Photocurrent multiplication at an n-type silicon photoanode

PROBLEM

A model n-type silicon photoanode dissolves in a fluoride solution under steady illumination. One silicon atom goes from oxidation state 0 to +4 in four one-electron steps. Step 1 needs a hole from the valence band. Each of steps 2, 3 and 4 can run in either of two ways: it captures a hole, or it injects an electron into the conduction band. The electrode has these parameters:

• assumed electron injection rate, the same for steps 2, 3 and 4: k = 100 s⁻¹
• assumed hole-capture coefficient, the same for all four steps: h = 10⁻¹² cm³ s⁻¹
• assumed density of reactive surface sites: N = 5 × 10¹⁴ cm⁻²

The light is set so that the hole density p at the surface has its crossover value p*, at which hole capture and electron injection are equally fast in steps 2 to 4.

Find:
(a) the crossover density p*;
(b) the multiplication M, which is the number of elementary charges through the external circuit per photogenerated hole;
(c) the flux of photogenerated holes that holds p at p*, the current density and the dissolution rate;
(d) the multiplication and the current density after the light intensity is doubled;
(e) the flux of photogenerated holes at which M = 2.5.

Premises:

1. All holes at the surface come from light, and each photogenerated hole is captured in one of the four steps. There is no recombination. The flux G of photogenerated holes is proportional to the light intensity.
2. Each injected electron reaches the back contact.
3. Each dissolving atom passes through all four charge-transfer steps, and no step runs backward.
4. After step 4 the atom leaves at once and exposes a fresh site, so N stays constant.
5. The rates k and the coefficients h do not depend on the light intensity.

Fluxes are counted per unit area and time, and e is the positive elementary charge. The anodic current density j is counted as positive.

SOLUTION

Step 1. Branching between holes and electrons

The derivation starts with separate constants for each step, hᵢ and kᵢ, and sets them equal later. Let θ₀ be the fraction of sites that await step 1, and θ₁, θ₂, θ₃ the fractions that await steps 2, 3 and 4. A site that awaits step i, with i = 2, 3 or 4, captures a hole at the rate hᵢp and injects an electron at the rate kᵢ. Both are rates per site, in s⁻¹. The fraction of these steps that consumes a hole is therefore

fᵢ = hᵢp / (kᵢ + hᵢp).   (1)

The remaining fraction, 1 − fᵢ, injects an electron.

Step 2. Charges per hole

In the steady state no intermediate accumulates, so all four steps run at the same flux J, which is also the flux of dissolving atoms. Step 1 consumes J holes, and each later step consumes fᵢJ holes. By premise 1 the total equals the flux of photogenerated holes:

G = J (1 + f₂ + f₃ + f₄).   (2)

The flux of injected electrons is

I = J (3 − f₂ − f₃ − f₄).   (3)

Holes move toward the solution and injected electrons move away from it. Their charges have opposite signs, so the two currents add:

j = e (G + I) = 4eJ.   (4)

The multiplication is the ratio of the charge flux j/e to the hole flux G:

M = 4 / (1 + f₂ + f₃ + f₄)
  = 4 / [1 + Σ hᵢp/(kᵢ + hᵢp)], with the sum over i = 2, 3, 4.   (5)

Neither N nor h₁ appears in this result, so at a given hole density p the multiplication does not depend on them.

Step 3. Answer to (a)

With equal constants, the crossover condition is hp* = k. Hence

p* = k/h = (100 s⁻¹) / (10⁻¹² cm³ s⁻¹) = 1.00 × 10¹⁴ cm⁻³.

Step 4. Answer to (b)

At p* each of the three fractions in equation (1) is k/(k + k) = 1/2. Equation (5) gives

M = 4 / (1 + 3/2) = 8/5 = 1.60.

An atom consumes 5/2 holes on average and injects 3/2 electrons. The sum is 4 charges, as four one-electron steps require.

The average has to be taken over the holes before the division. At crossover the three choices are independent and each has probability 1/2, so atoms that use 1, 2, 3 and 4 holes occur in the proportions 1/8, 3/8, 3/8 and 1/8. If one computes 4/n for an atom that uses n holes and then averages over atoms, the result is 15/8 = 1.875. That number gives every atom the same weight. M is defined per hole, so an atom that uses four holes must count four times as much as an atom that uses one. The ratio of total charge to total holes does this and returns 8/5.

Step 5. From hole density to light intensity

The site fractions connect p with G. Equal fluxes through the four steps mean

J = N θ₀h₁p = N θ₁(k₂ + h₂p) = N θ₂(k₃ + h₃p) = N θ₃(k₄ + h₄p).

Solve each equality for its θ and use θ₀ + θ₁ + θ₂ + θ₃ = 1:

J = N / [1/(h₁p) + 1/(k₂ + h₂p) + 1/(k₃ + h₃p) + 1/(k₄ + h₄p)].   (6)

Every term in the bracket falls as p rises, so J rises with p. Each fᵢ also rises with p, because its derivative hᵢkᵢ/(kᵢ + hᵢp)² is positive. By equation (2), G then rises with p, and more light means a higher surface hole density. By equation (5), M falls at the same time. Its limits are 4 for p → 0, where every fᵢ vanishes, and 1 for p → ∞, where every fᵢ tends to 1.

For the electrode of this problem the relation becomes simple. All four capture coefficients equal h, so a site captures holes at the rate hp whichever step it awaits. Summed over all sites,

G = N hp (θ₀ + θ₁ + θ₂ + θ₃) = N hp.   (7)

Define the reduced hole density x = p/p* = hp/k. Then

G = N k x,   (8)

M = 4(1 + x) / (1 + 4x),   (9)

j = eMG = 4eNk x(1 + x) / (1 + 4x).   (10)

Since G is proportional to x, x is also the light intensity relative to its value at crossover.

Compared with its two limits, 4 in weak light and 1 in strong light, the multiplication at crossover lies much closer to the lower one. The plot shows M from equation (9) against the relative light intensity x, with the same k and the same h in all steps where they occur. The fall from one limit to the other is gradual and extends over several decades of light intensity.

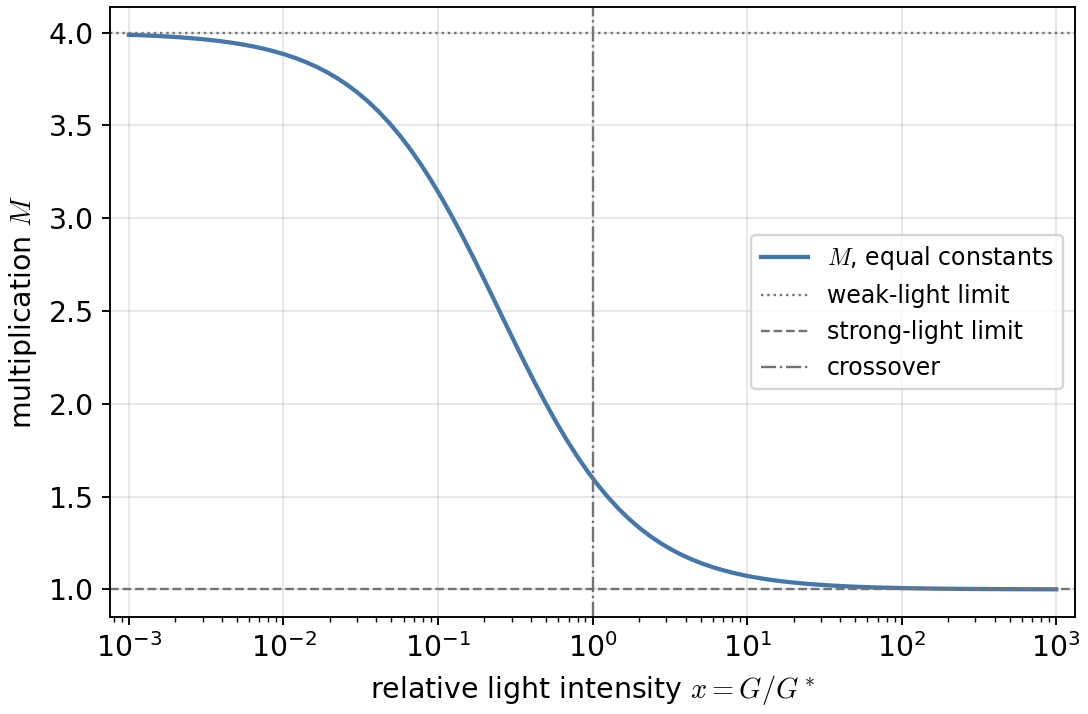

Step 6. Answer to (c)

At x = 1 equation (8) gives the flux of photogenerated holes:

G* = N k = (5 × 10¹⁴ cm⁻²)(100 s⁻¹) = 5.00 × 10¹⁶ cm⁻² s⁻¹.

The holes alone carry

eG* = 8.01 mA cm⁻².

The total current density includes the injected electrons:

j = M eG* = (8/5)(8.01 mA cm⁻²) = 12.8 mA cm⁻².

The dissolution flux follows from equation (6) with hp* = k:

J = N / [1/k + 3/(2k)] = (2/5) N k = 2.00 × 10¹⁶ silicon atoms cm⁻² s⁻¹.

The charge balance closes. The injected electron flux is I = (3/2)J = 3.00 × 10¹⁶ cm⁻² s⁻¹, and G* + I = 8.00 × 10¹⁶ cm⁻² s⁻¹, which equals 4J.

The site fractions at crossover are θ₀ = 2/5 and θ₁ = θ₂ = θ₃ = 1/5. A site that awaits step 1 has one way forward, at the rate k. The other sites have two ways, at the combined rate 2k, and so they wait half as long. The mean time between two atoms leaving the same site is

N/J = 5/(2k) = 25 ms.

Step 7. Answer to (d)

Doubling the light doubles G, so equation (8) gives x = 2. From equation (9),

M = 4 · 3/9 = 4/3 = 1.33.

The current density becomes

j = (4/3) · 2 · (8.01 mA cm⁻²) = 21.4 mA cm⁻².

The current has grown by the factor (2 · 4/3)/(8/5) = 5/3, which is less than the factor 2 in light. The extra holes take over steps that electron injection would otherwise have carried out. The dissolution flux J = j/(4e) grows by the same factor 5/3.

Equations (8) to (10) give the following values around the crossover:

p/p* | G in cm⁻² s⁻¹ | M | j in mA cm⁻²
1/10 | 5.00 × 10¹⁵ | 3.14 | 2.52
1 | 5.00 × 10¹⁶ | 1.60 | 12.8
2 | 1.00 × 10¹⁷ | 1.33 | 21.4
10 | 5.00 × 10¹⁷ | 1.07 | 86.0

Step 8. Answer to (e)

Equation (9) can be solved for the light intensity. Multiply by 1 + 4x and collect the terms in x:

M + 4Mx = 4 + 4x
x = (4 − M) / [4(M − 1)], for 1 < M < 4.   (11)

For M = 2.5 this gives x = 0.250. The required flux of photogenerated holes is

G = N k x = 1.25 × 10¹⁶ cm⁻² s⁻¹.

The same equation turns a measured multiplication into a rate constant. If M and G are measured on an electrode that meets the premises and has equal constants in its steps, equation (11) gives x, and equation (8) then gives the product N k = G/x. A separate value of N is needed to obtain k itself.

RESULTS

(a) p* = 1.00 × 10¹⁴ cm⁻³
(b) M = 8/5 = 1.60
(c) G* = 5.00 × 10¹⁶ cm⁻² s⁻¹, j = 12.8 mA cm⁻², J = 2.00 × 10¹⁶ cm⁻² s⁻¹
(d) M = 4/3 = 1.33, j = 21.4 mA cm⁻²
(e) G = 1.25 × 10¹⁶ cm⁻² s⁻¹

The value 8/5 in (b) follows from equal hole capture and electron injection in each of steps 2 to 4, whatever the values of k, h and N. The densities, fluxes and currents belong to the model electrode with its assumed parameters.